# Electron-phonon resistance at an aluminium-sapphire contact: limits and scaling

## Model

Let $x$ run from the contact ($x=0$) into a metal film of thickness $d$, and let $q$ be the steady heat flux toward the sapphire. Electrons and phonons obey Fourier's law with constant conductivities $k_e$, $k_p$ and exchange heat with coupling $g$ per volume:

$$k_eT_e''=g(T_e-T_p),\qquad k_pT_p''=-g(T_e-T_p).$$

Electrons carry no heat across the contact, so $T_e'(0)=0$ and $k_pT_p'(0)=q$. At $x=d$ both temperatures are equal.

With $k=k_e+k_p$, adding the equations shows that $\bar T=(k_eT_e+k_pT_p)/k$ is linear with slope $q/k$. The difference $\theta=T_e-T_p$ obeys

$$\theta''=\frac{\theta}{\ell^2},\qquad \ell=\sqrt{\frac{k_ek_p}{gk}}.$$

The conditions $\theta'(0)=-q/k_p$ and $\theta(d)=0$ give $\theta(0)=(q\ell/k_p)\tanh(d/\ell)$.

Define the added resistance by $R_d=[\bar T(0)-T_p(0)]/q$. Since $\bar T-T_p=k_e\theta/k$,

$$R_d=R\tanh\frac d\ell,\qquad R=\frac{k_e\ell}{k_pk}=\left(\frac{k_e}{k_e+k_p}\right)^{3/2}\frac1{\sqrt{gk_p}}.$$

$R$ is the thick-metal result. Any phonon boundary resistance at the contact adds in series, because phonons carry all of $q$ there.

## Dimensional analysis

The quantities $R_d,k_e,k_p,g,d$ contain two independent units, W/K and m. This leaves three groups:

$$R_d\sqrt{gk_p}=F\!\left(\frac{k_e}{k_p},\,d\sqrt{\frac g{k_p}}\right).$$

For a thick metal $d$ drops out, which fixes $R\propto g^{-1/2}$ at given $k_e$ and $k_p$.

## Regimes

**Conductivities, thick metal.** Expanding $(1+k_p/k_e)^{-3/2}$, or the same factor with the ratio inverted, gives

| Regime | $R$ with leading correction |
|---|---|
| $k_e\gg k_p$ | $\dfrac1{\sqrt{gk_p}}\left(1-\dfrac{3k_p}{2k_e}\right)$ |
| $k_e\ll k_p$ | $\dfrac{k_e^{3/2}}{k_p^2\sqrt g}\left(1-\dfrac{3k_e}{2k_p}\right)$ |

The leading terms cross at $k_e=k_p$, where $R=2^{-3/2}/\sqrt{gk_p}$. Raising $k_p$ at fixed $k_e$ therefore changes the scaling from $k_p^{-1/2}$ to $k_p^{-2}$.

This change of scaling in the thick-metal limit is plotted as $R\sqrt{gk_e}$ against $k_p/k_e$, with $k_e$ and $g$ held fixed, together with the two leading terms. The full result approaches one leading term on each side and lies below both throughout, by a factor $2^{3/2}$ where they cross.

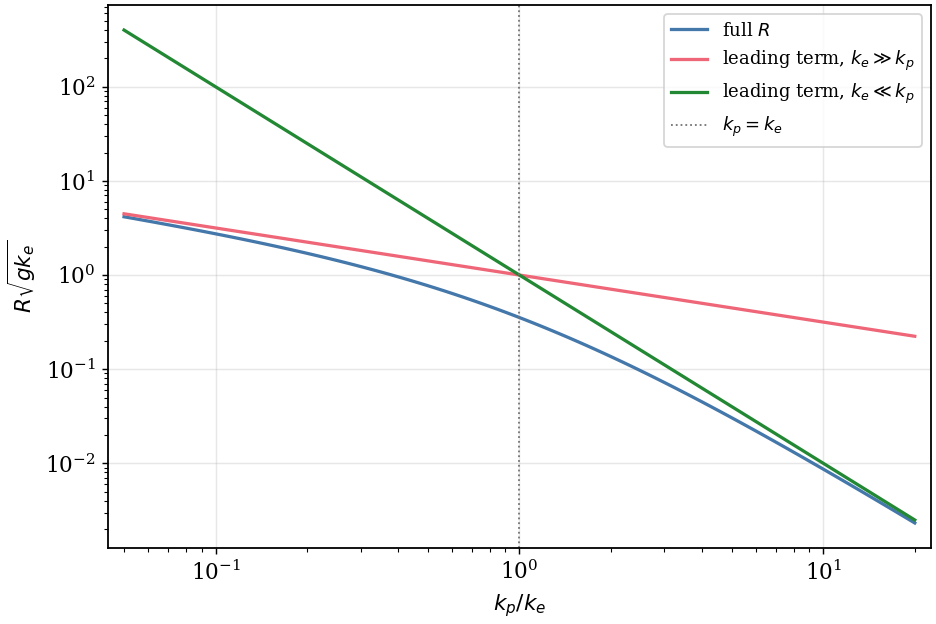

**Thickness and coupling.** Expanding the hyperbolic tangent gives

| Regime | $R_d$ with leading correction |
|---|---|
| $d\ll\ell$ (small $g$) | $\dfrac{k_ed}{k_pk}\left(1-\dfrac{d^2}{3\ell^2}\right)$ |
| $d\gg\ell$ (large $g$) | $R\left(1-2e^{-2d/\ell}\right)$ |

The leading terms cross at $d=\ell$, or $g_c=k_ek_p/(kd^2)$. In the thin limit the total film resistance $d/k+R_d$ becomes $d/k_p$: phonons alone carry the heat.

## Numbers for the contact

Take a model aluminium film with assumed $k_e=$ 200 W/(m K), $k_p=$ 10 W/(m K) and $g=$ 2 × 10¹⁷ W/(m³ K), and a thickness of 50 nm. The results belong to this model.

| Quantity | Value |
|---|---|
| Exchange length $\ell$ | 6.90 nm |
| Leading term $1/\sqrt{gk_p}$ | 7.07 × 10⁻¹⁰ m² K/W |
| With first correction | 6.54 × 10⁻¹⁰ m² K/W |
| Full $R$ | 6.57 × 10⁻¹⁰ m² K/W |
| Thickness correction $2e^{-2d/\ell}$ | 1.02 × 10⁻⁶ |
| Crossover coupling $g_c$ | 3.81 × 10¹⁵ W/(m³ K) |

The film is thicker than $\ell$, and $k_e$ exceeds $k_p$, so the contact lies on the thick, electron-dominated side of both crossovers.

With the compiled sapphire lattice conductivity $k_s=$ 30 W/(m K) at 300 K (Toher 2017), $R$ equals the resistance of a sapphire layer of thickness $k_sR=$ 19.7 nm.